\section*{Current limit of an N$_2^+$ extraction aperture}

\textbf{Lecturer:} Here is the problem. A gridded source extracts N$_2^+$ ions for nitride growth. The total voltage from the plasma edge to the accelerator grid is $V_t=500$ V, the effective gap length is $d=2.5$ mm, and the screen aperture has diameter $D=2.0$ mm. The ion mass is $M=28.01$ amu $=4.651 \times 10^{-26}$ kg, the charge is $q=1.602 \times 10^{-19}$ C, and $\epsilon_0=8.854 \times 10^{-12}$ F/m. Find the largest ion current through the aperture.

Treat the gap as planar, with steady, collisionless flow towards the grid. The ions start at rest, are the only charge in the gap, and fill the aperture uniformly.

\textbf{Student:} Why should there be a largest current? I could make the plasma denser.

\textbf{Lecturer:} Let $u(x)$ be the potential drop from the plasma edge, so $u(0)=0$ and $u(d)=V_t$. Energy conservation gives the speed $v=\sqrt{2qu/M}$. With current density $j$, the charge density is $j/v$, and Poisson's equation reads
\begin{equation}
u''=\frac{\kappa}{\sqrt{u}},\qquad \kappa=\frac{j}{\epsilon_0}\sqrt{\frac{M}{2q}} .
\end{equation}
Multiply by $u'$ and integrate from the edge, where the field is $g=u'(0)$:
\begin{equation}
u'^2=g^2+4\kappa\sqrt{u} .
\end{equation}

\textbf{Student:} You don't know $g$.

\textbf{Lecturer:} I know its sign. A negative $g$ would hold back ions that start at rest, so $g\ge 0$. Since $u''>0$, $u'$ is then positive throughout the gap, and
\begin{equation}
d=\int_0^{V_t}\frac{du}{\sqrt{g^2+4\kappa\sqrt{u}}} .
\end{equation}
The integral falls when $g$ or $\kappa$ rises. But $d$ and $V_t$ are fixed, so a larger $g$ requires a smaller $\kappa$. The largest current therefore has $g=0$, however dense the plasma:
\begin{equation}
d=\frac{2V_t^{3/4}}{3\sqrt{\kappa}}
\quad\Rightarrow\quad
j_{\max}=\frac{4\epsilon_0}{9}\sqrt{\frac{2q}{M}}\,\frac{V_t^{3/2}}{d^2} .
\end{equation}

The step from a larger $g$ to a smaller $\kappa$ is drawn here as the current density $j$ that satisfies the integral condition for each edge field $g$, with $V_t=500$ V and $d=2.5$ mm held fixed. The curve is highest at $g=0$, where $j=j_{\max}$, and falls to zero at $g=V_t/d$, the uniform field of a gap without charge.

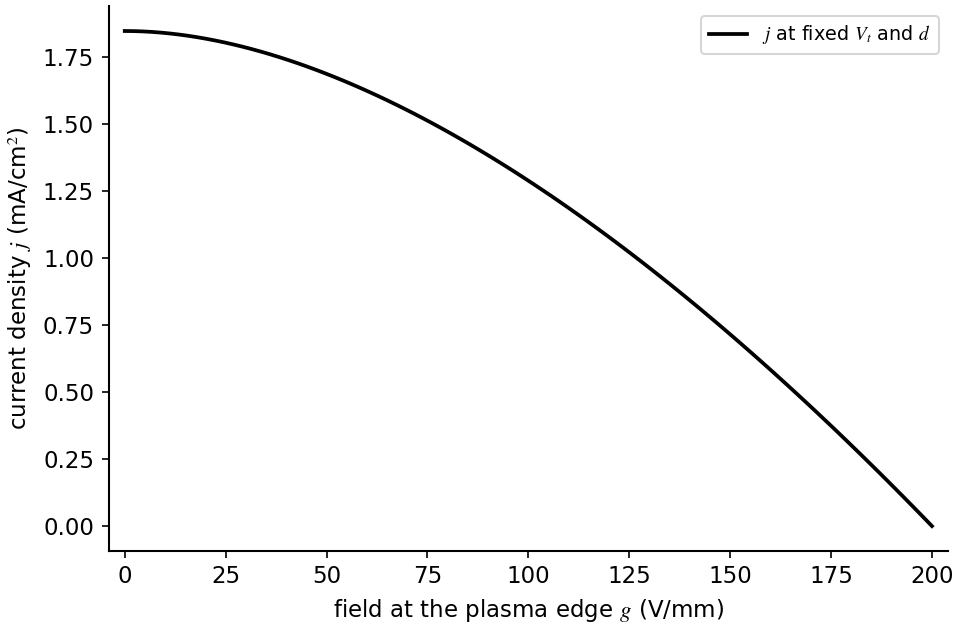

\textbf{Student:} With $g=0$ the ions at the edge have no speed, so their density is infinite. That can't be right.

\textbf{Lecturer:} The density diverges, but the charge is finite. Integrating only as far as $x$ gives $u=V_t(x/d)^{4/3}$, hence
\begin{equation}
\int_0^d\epsilon_0u''\,dx
=\int_0^d\frac{4\epsilon_0V_t}{9d^2}\left(\frac{d}{x}\right)^{2/3}dx
=\frac{4\epsilon_0V_t}{3d} ,
\end{equation}
a finite charge per unit area.

\textbf{Student:} Fine. Then I multiply by the aperture area, $\pi D^2/4$:
\begin{equation}
I_{\max}=\frac{\pi\epsilon_0}{9}\sqrt{\frac{2q}{M}}\,V_t^{3/2}\left(\frac{D}{d}\right)^2 .
\end{equation}
But how does $V^{3/2}$ turn into amperes?

\textbf{Lecturer:} Put one factor $\sqrt{V_t}$ under the root. It becomes the speed at the grid:
\begin{equation}
v_d=\sqrt{\frac{2qV_t}{M}}
=\sqrt{\frac{2(1.602 \times 10^{-19}\,\mathrm{C})(500\,\mathrm{V})}{4.651 \times 10^{-26}\,\mathrm{kg}}}
=5.869 \times 10^{4}\,\mathrm{m/s} .
\end{equation}
Then
\begin{align}
I_{\max}&=\frac{\pi}{9}\,\epsilon_0V_tv_d\left(\frac{D}{d}\right)^2\\
&=\frac{\pi}{9}\,(8.854 \times 10^{-12}\,\mathrm{F/m})(500\,\mathrm{V})(5.869 \times 10^{4}\,\mathrm{m/s})
\left(\frac{2.0\,\mathrm{mm}}{2.5\,\mathrm{mm}}\right)^2\\
&=0.0580\,\mathrm{mA} .
\end{align}
A farad times a volt is a coulomb, the metres cancel, and coulombs per second are amperes.

\textbf{Student:} So the aperture passes at most 0.0580 mA, at a current density of 1.85 mA/cm$^2$.